# Choosing a gap from a tolerance band

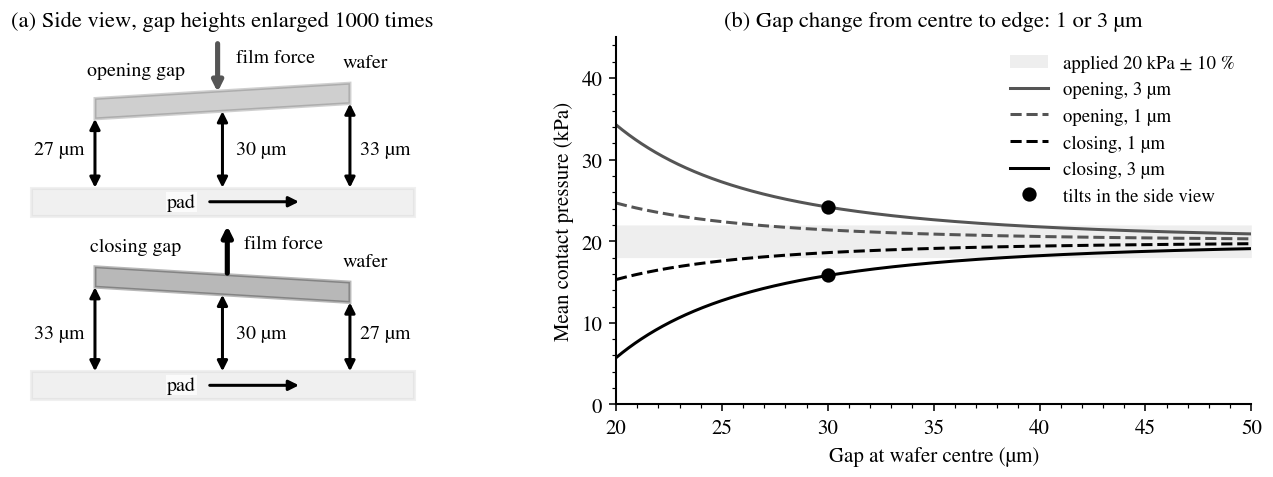

Suppose you must keep the mean contact pressure between a wafer and a polishing pad, averaged over the wafer's face, within 10 % of the applied 20 kPa, without knowing which way the wafer will tilt. What gap should you set?

The curves come from a lubrication model of a flat, non-rotating wafer, 100 mm across, on a smooth pad moving at 1 m/s under a water-like slurry. Solid contact is assumed to carry whatever load the liquid film does not.

## Read the band first

The grey band is your specification. A setting is acceptable only where both curves for your tilt lie inside it. The vertical axis shows a mean, so the band does not limit the pressure at each point: the film's pressure at the wafer centre is about twice its average.

Panel (a) explains why there are two curves. Where the gap opens along the pad's motion, the film sucks the wafer down and adds to the contact pressure. Where it closes, the film lifts the wafer and relieves the contact.

Take a gap change of 3 µm from centre to edge. Follow the two solid curves from the left until they enter the band, then drop to the horizontal axis. Round up to the next small tick: that is your minimum gap. Now do the same for the dashed curves, which stand for 1 µm.

Divide the first crossing by the second. The ratio is about 1.4, although the tilts differ by a factor of 3. For a slight tilt, the film's contribution to the mean follows

$$\Delta p \propto \frac{d}{h^3},$$

where $h$ is the gap at the wafer centre and $d$ the gap change from centre to edge. The permitted gap therefore scales as $d^{1/3}$, and $3^{1/3} \approx 1.44$.

## Turn the reading into a choice

**If the gap can change,** the same rule handles a tighter specification. For ±5 %, multiply your solid-curve crossing by $2^{1/3} \approx 1.26$. Check the result on the figure: there, the solid curves should lie halfway between 20 kPa and the band's edges.

**If the gap must stay at 30 µm,** level the wafer instead. The dots lie about 4.2 kPa from the applied pressure, but only 2 kPa is allowed. At fixed gap the deviation is nearly proportional to $d$, so the largest permitted gap change is

$$d \approx 3\ \text{µm} \times \frac{2}{4.2} \approx 1.4\ \text{µm}.$$

The cube makes thin gaps expensive: halving the gap at the same pressure tolerance requires a gap change eight times smaller.

Before using such a setting on a machine, check the pad. With a roughness of 5 µm rms, hardly any asperities would reach across 30 µm, so solid contact could not carry the assumed load. Well-vented grooves would remove nearly all the film force. The gaps chosen here are therefore settings for the smooth-pad model; a real pad needs its own curves.